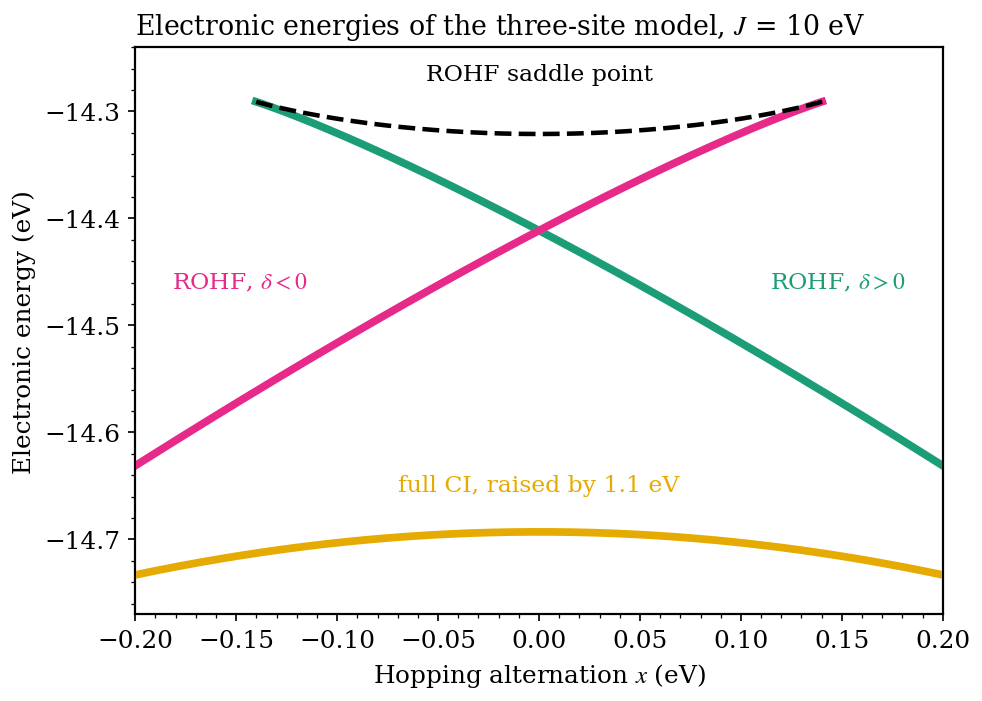

**Marit:** For three π electrons on three sites, an allyl model, I'd trust the dashed curve. It is smooth and even in $x$, half the difference between the two bonds' hoppings. It also curves upward, so the π electrons resist bond alternation.

**Temesgen:** I don't read it as the energy of a state that resists anything. I think it's the top of a barrier.

**Marit:** A barrier along what? The axis is $x$.

**Temesgen:** Along $\delta$, the orbital angle that shifts the π pair towards one bond or the other. It isn't an axis here. Follow the dashed curve to the right. What happens to it?

**Marit:** It runs into the magenta curve, and both stop.

**Temesgen:** Could two eigenvalues of a finite Hamiltonian do that as you vary $x$?

**Marit:** No, they'd continue. But a maximum and a minimum of one function can merge and vanish. So at fixed $x$, ROHF gives an energy curve in $\delta$: teal and magenta are its wells, dashed is the hilltop between them.

**Temesgen:** And the barrier seen from the magenta well?

**Marit:** About 0.09 eV at $x=0$, and roughly half that at $x=0.05$ eV. Positive $x$ tilts the curve down towards the teal well. Where the lines end, the magenta well has no wall left.

**Temesgen:** Now your upward curvature. Near $\delta=0$,

$$E\approx E_0+\tfrac12 k\delta^2-2\sqrt2\,x\delta .$$

**Marit:** The stationary value is $E_0-4x^2/k$. On a hilltop $k<0$, so it rises with $x$. Tilt a hill and its top shifts to the raised side. That's no restoring force from the π electrons.

**Temesgen:** Full CI, exact within this model, tells you what they do. Its vertical shift doesn't affect the curvature.

**Marit:** It drops by about 0.04 eV from the centre to $x=0.2$ eV. With $\tfrac12 C(0.2)^2=-0.04$, $C\approx-2$ per eV. So the π electrons favour alternation, and the σ frame has to supply more than that stiffness to keep the bonds equal.